# Minimum device width for the linear onset of a thermal filament

**Result.** A film resistor of width $W$ has thermally insulated edges and carries a fixed total current. Its uniform state is linearly unstable (some small lateral temperature disturbance grows exponentially in the linearised equations) if and only if

$$p'>h\quad\text{and}\quad W>W_c=\pi\sqrt{\frac{K}{p'-h}} .$$

Here $p'$ is the temperature derivative of the areal heating at common voltage, $K$ the sheet heat conductance and $h$ the cooling coefficient per area. The premises follow.

## 1. Model and conventions

Coordinates: $x$ runs along the current from $0$ to $L$, $y$ runs across the device from $0$ to $W$. The film has thickness $d$.

Premises:

1. The temperature $T(y,t)$ is uniform through the thickness and along $x$. All disturbances considered share this property.
2. The contacts at $x=0$ and $x=L$ are equipotentials with voltage difference $V(t)>0$, common to all parts of the width.
3. The sheet conductance $g(T)$ (unit: siemens) depends on the local temperature, with $g>0$ and $g'=dg/dT>0$.
4. Heat flows laterally with constant sheet conductance $K=\kappa d$ (unit: W/K), where $\kappa$ is the thermal conductivity of the film.
5. The film loses heat to a base at temperature $T_0$ at the rate $h(T-T_0)$ per area, with constant $h>0$.
6. No heat crosses the edges: $\partial T/\partial y=0$ at $y=0$ and $y=W$.
7. An ideal source holds the total current $I>0$ fixed. Charge storage is left out of the model.

The heat capacity per area is a constant $C>0$.

## 2. Heat balance

Since $g$ does not vary along $x$, the field $V/L$ along $x$, with no transverse component, satisfies current conservation and the contact conditions. The current per unit width is

$$j(y,t)=g(T)\,\frac{V}{L}.$$

Multiplying by the field gives the heating per area:

$$p(T,V)=g(T)\,\frac{V^2}{L^2}.$$

Energy conservation for a strip of width $dy$ equates stored heat to lateral inflow plus heating minus cooling:

$$C\,\frac{\partial T}{\partial t}=K\,\frac{\partial^2T}{\partial y^2}+p(T,V)-h(T-T_0). \tag{1}$$

The current source adds the constraint

$$I=\frac{V}{L}\int_0^W g(T)\,dy. \tag{2}$$

Equation (2) ties the voltage to the temperature of the whole width. Equation (1) then contains a nonlocal term.

## 3. Uniform state

Let $T=T_s$ and $V=V_s$ be constant. The lateral term in (1) vanishes, and the two equations become

$$p_s\equiv p(T_s,V_s)=h(T_s-T_0),\qquad I=\frac{V_s}{L}\,g(T_s)\,W. \tag{3}$$

Define the derivative at common voltage, evaluated in this state:

$$p'\equiv\left.\frac{\partial p}{\partial T}\right|_{V}=\frac{V_s^2}{L^2}\,g'(T_s)=p_s\,\frac{g'(T_s)}{g(T_s)}. \tag{4}$$

By premise 3, $p'>0$.

## 4. Linearisation at fixed current

Write $T=T_s+\theta(y,t)$ and $V=V_s+v(t)$, and keep first-order terms. Define the width average

$$\bar\theta(t)=\frac1W\int_0^W\theta(y,t)\,dy.$$

**Constraint.** The current does not change, so the first-order part of (2) is zero:

$$0=v\,g\,W+V_s\,g'\,W\bar\theta
\quad\Rightarrow\quad
\frac{v}{V_s}=-\frac{g'}{g}\,\bar\theta. \tag{5}$$

A rise of the mean temperature lowers the voltage. A disturbance with zero mean leaves the voltage unchanged to first order.

**Heating.** Since $p\propto V^2$ at fixed temperature,

$$\delta p=p'\theta+2p_s\frac{v}{V_s}.$$

Insert (5) and use $p_s\,g'/g=p'$ from (4):

$$\delta p=p'\theta-2p'\bar\theta. \tag{6}$$

**Linear equation.** Subtract the uniform balance (3) from (1) and insert (6):

$$C\,\frac{\partial\theta}{\partial t}=K\,\frac{\partial^2\theta}{\partial y^2}+(p'-h)\,\theta-2p'\bar\theta,
\qquad \frac{\partial\theta}{\partial y}=0\ \text{at}\ y=0,W. \tag{7}$$

## 5. Modes

The functions $\cos(n\pi y/W)$, $n=0,1,2,\dots$, have zero slope at both edges and form a complete orthogonal set on $[0,W]$. Expand

$$\theta(y,t)=\sum_{n=0}^{\infty}a_n(t)\cos\frac{n\pi y}{W}.$$

For $n\ge1$,

$$\frac1W\int_0^W\cos\frac{n\pi y}{W}\,dy=\frac{\sin n\pi}{n\pi}=0,$$

so $\bar\theta=a_0$. The nonlocal term in (7) acts on the uniform mode alone. Projection onto each cosine gives decoupled equations $\dot a_n=s_na_n$.

**Uniform mode, $n=0$.** The second derivative is zero and $\bar\theta=\theta$:

$$C s_0=p'-h-2p'=-(p'+h)<0. \tag{8}$$

The current source stabilises the mean temperature.

**Lateral modes, $n\ge1$.** The mean is zero and the second derivative gives $-(n\pi/W)^2$:

$$C s_n=p'-h-K\left(\frac{n\pi}{W}\right)^2. \tag{9}$$

These modes keep the total current fixed without any change of voltage. Current moves from the colder part of the width to the hotter part.

## 6. Threshold width

By (9), $s_n$ decreases as $n$ increases, so $s_1$ is the largest lateral rate. By (8), $s_0$ is negative. An unstable mode therefore exists if and only if $s_1>0$:

$$p'-h>K\,\frac{\pi^2}{W^2}. \tag{10}$$

The right side is positive.

- If $p'\le h$, condition (10) fails for every width.
- If $p'>h$, both sides can be inverted and the square root taken. This gives

$$\boxed{\,W>W_c=\pi\sqrt{\frac{K}{p'-h}}\,} \tag{11}$$

At $W=W_c$ the rate $s_1$ is zero, and the linear equation does not decide stability. For $W<W_c$ all modes decay.

The first unstable disturbance is half a cosine wave: one edge heats and the other cools. Since $v=0$ for this mode, the change of current per width is

$$\delta j=\frac{V_s}{L}\,g'\,\theta,$$

which has the sign of $\theta$. The current starts to concentrate at the hot edge.

The heat capacity $C$ sets the rates but cancels from $W_c$.

## 7. Consequences for the circuit

**Differential resistance.** Follow the uniform state as the source current is varied slowly. From (3),

$$V_s=L\sqrt{\frac{h(T_s-T_0)}{g}},\qquad I=W\sqrt{h(T_s-T_0)\,g}.$$

Take logarithmic derivatives with respect to $T_s$:

$$\frac{d\ln V_s}{dT_s}=\frac12\left[\frac1{T_s-T_0}-\frac{g'}g\right],\qquad
\frac{d\ln I}{dT_s}=\frac12\left[\frac1{T_s-T_0}+\frac{g'}g\right].$$

Multiply each bracket by $p_s=h(T_s-T_0)$. The brackets become $h-p'$ and $h+p'$, and their ratio gives

$$\frac{dV_s}{dI}=\frac{V_s}{I}\,\frac{h-p'}{h+p'}. \tag{12}$$

The condition $p'>h$ is thus the condition for negative differential resistance of the uniform state. Condition (11) adds that the device must be wide enough for lateral conduction to lose against the excess heating.

**Voltage source.** With $V$ held fixed, $v=0$ for every mode and the term $-2p'\bar\theta$ is absent from (7). The uniform mode then has $Cs_0=p'-h$. For $p'>h$ the whole width runs away, whatever $W$ is.

**Parallel strips.** Replace the device by two equal strips that exchange no heat, share one voltage and together carry the fixed current. Let each strip be uniform, with disturbances $\theta_1$ and $\theta_2$. Equation (6) with $\bar\theta=(\theta_1+\theta_2)/2$ gives

$$C\dot\theta_1=-h\theta_1-p'\theta_2,\qquad C\dot\theta_2=-h\theta_2-p'\theta_1 .$$

The sum $\theta_1+\theta_2$ has the rate $-(h+p')/C$. The difference $\theta_1-\theta_2$ has the rate $(p'-h)/C$, which contains no conduction term. For $p'>h$ one strip takes current from the other at any strip width. Cutting a wide device into narrow strips on a common voltage does not remove the instability.

## 8. Intrinsic silicon film

Apply the result to a silicon-on-insulator film resistor above its intrinsic temperature. Further premises:

- Carriers are thermally generated pairs; the doping contributes nothing to the conductance.
- The carriers are nondegenerate, in parabolic bands with constant effective masses and a constant gap $E_g$. Their density is then proportional to $T^{3/2}e^{-E_g/2k_BT}$.
- Both mobilities are proportional to $T^{-3/2}$.

The powers of $T$ cancel in the product of density and mobility:

$$g(T)=g_0\,e^{-\Theta/T},\qquad \Theta=\frac{E_g}{2k_B},\qquad \frac{g'}{g}=\frac{\Theta}{T^2}. \tag{13}$$

Insert (13) and $p_s=h(T_s-T_0)$ into (4), and define the heating ratio

$$b\equiv\frac{p'}{h}=\frac{\Theta\,(T_s-T_0)}{T_s^2}. \tag{14}$$

The threshold becomes

$$W_c=\pi\,\frac{\ell}{\sqrt{b-1}},\qquad \ell=\sqrt{\frac Kh},\qquad b>1. \tag{15}$$

The length $\ell$ is the distance over which a lateral temperature difference decays when the heating is not disturbed: the static equation $K\theta''=h\theta$ has the solutions $e^{\pm y/\ell}$.

**Lower bound over temperature.** Differentiate (14):

$$\frac{db}{dT_s}=\Theta\,\frac{2T_0-T_s}{T_s^3}.$$

The ratio $b$ is largest at $T_s=2T_0$, where it equals $\Theta/(4T_0)$. If $\Theta>4T_0$, every threshold given by (15) obeys

$$W_c\ge W_{\min}=\frac{\pi\,\ell}{\sqrt{\Theta/(4T_0)-1}}. \tag{16}$$

A device narrower than $W_{\min}$ is linearly stable at every uniform temperature at which the premises hold. The bound remains valid if the intrinsic range begins above $2T_0$, since $b$ then stays below its maximum.

## 9. Numerical illustration

Take a film of thickness 50 nm on a base at 300 K, with a uniform film temperature of 900 K. The constant gap of the model is set to the compiled silicon value at 300 K, $E_g=$ 1.12 eV (Wing 2021). The thermal conductivity of the hot film is assumed to be 30 W/(m K), and the cooling coefficient through the buried insulator is assumed to be 5 × 10⁶ W/(m² K). The widths below are results of this model.

**Step 1: thermal quantities.**

| Quantity | Value |
|---|---|
| $K=\kappa d$ | 1.50 × 10⁻⁶ W/K |
| $\ell=\sqrt{K/h}$ | 548 nm |
| $p_s=h(T_s-T_0)$ | 3.00 × 10⁹ W/m² |

**Step 2: heating ratio.** The activation temperature is $\Theta=$ 6500 K. Equation (14) gives $b=$ 4.81. Since $b>1$, the uniform state has negative differential resistance and a threshold width exists.

**Step 3: threshold.** Equation (15) gives

$W_c=$ **881 nm**.

**Step 4: a given device.** Let the resistor be 2000 nm wide. By (9), the lateral rates in units of $h/C$ are

$$\frac{C s_n}{h}=b-1-\left(\frac{n\pi\ell}{W}\right)^2 .$$

| Mode | $Cs_n/h$ |
|---|---|
| $n=1$ | 3.07 |
| $n=2$ | 0.853 |
| $n=3$ | −2.85 |

The modes $n=1$ and $n=2$ grow, and $n=1$ grows faster. The uniform current is unstable, and the half-wave disturbance towards one edge leads.

Width $W$ is varied in the plot of the scaled rates $Cs_n/h$ for $n=0$, 1 and 2, with $b=$ 4.81 and $\ell=$ 548 nm held fixed. The $n=1$ rate crosses zero at $W_c$ and the $n=2$ rate only at $2W_c$, while the rate of the uniform mode is negative at every width.

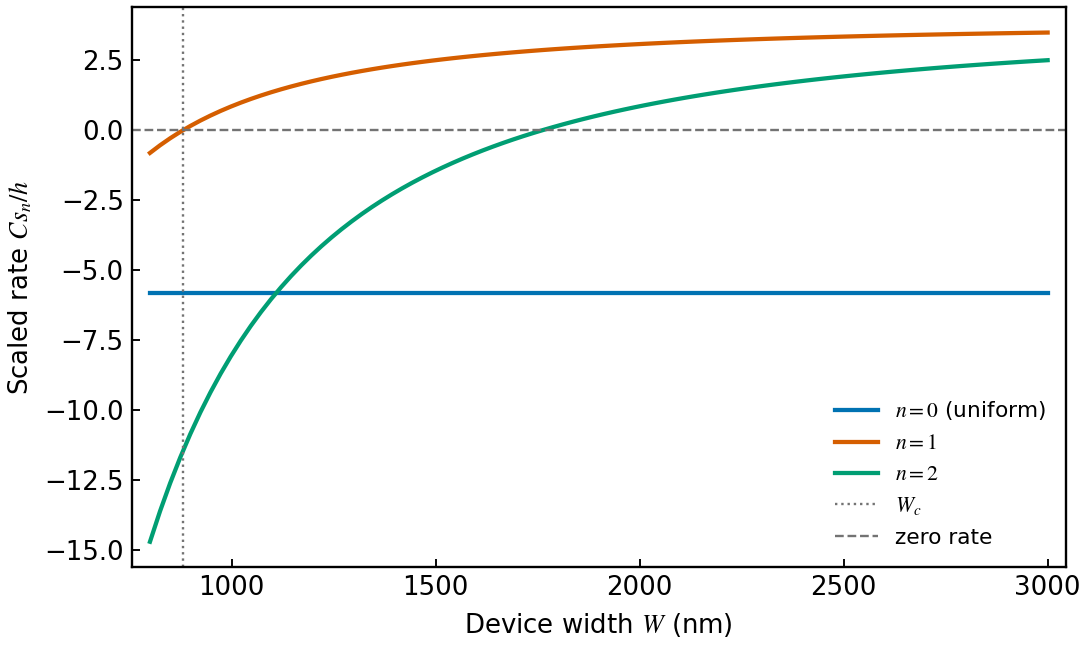

**Step 5: bound.** Equation (16) gives $W_{\min}=$ 819 nm. With the same $K$, $h$ and $T_0$, a single film narrower than this is linearly stable at every uniform temperature covered by the premises.